# Oral examination: switching on the D terms

A nucleus recoils as its electrons move. $K$, divided by the nuclear mass, is the part of the recoil energy that comes from pairs of electrons. Here it is calculated for two $1s$ electrons and one $2p$ electron, with relativistic orbitals, a point nucleus and no electron repulsion. One setting changes: the product of momenta $\mathbf p_1\cdot\mathbf p_2$ alone, or with the $\mathbf D$ terms, the velocity-dependent interaction between electrons and moving nucleus.

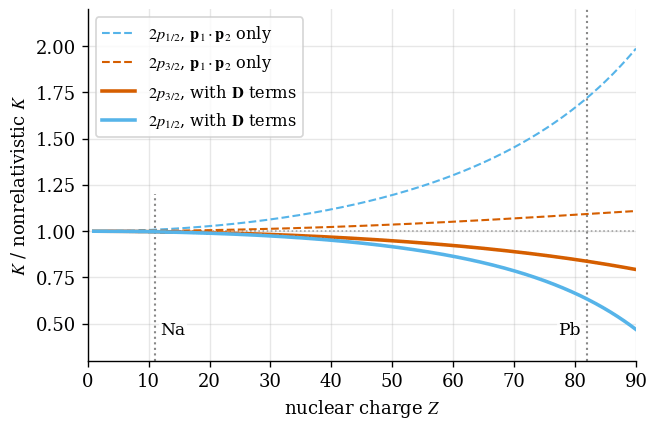

**Examiner:** What does relativity do to the blue state at lead, without $\mathbf D$?

**Student:** It raises the ratio from 1 to about 1.7. Switching on $\mathbf D$ should trim that rise a little.

**Examiner:** Measure the trim along the lead line.

**Student:** From blue dashed to blue solid is a drop of about 1.1. The rise was only 0.7, so the correction changes sign!

**Examiner:** And orange?

**Student:** Smaller steps, same reversal. The setting also swaps which $2p$ state has the larger ratio.

**Examiner:** May we omit $\mathbf D$ for sodium?

**Student:** For $K$ itself, nearly: the curves almost meet. For the relativistic correction, no. In the ratio, rise and drop both start as $Z^2$, so they shrink together.

**Examiner:** Do you trust the solid curves at lead?

**Student:** Only roughly. The operator omits higher-order terms, which matter there.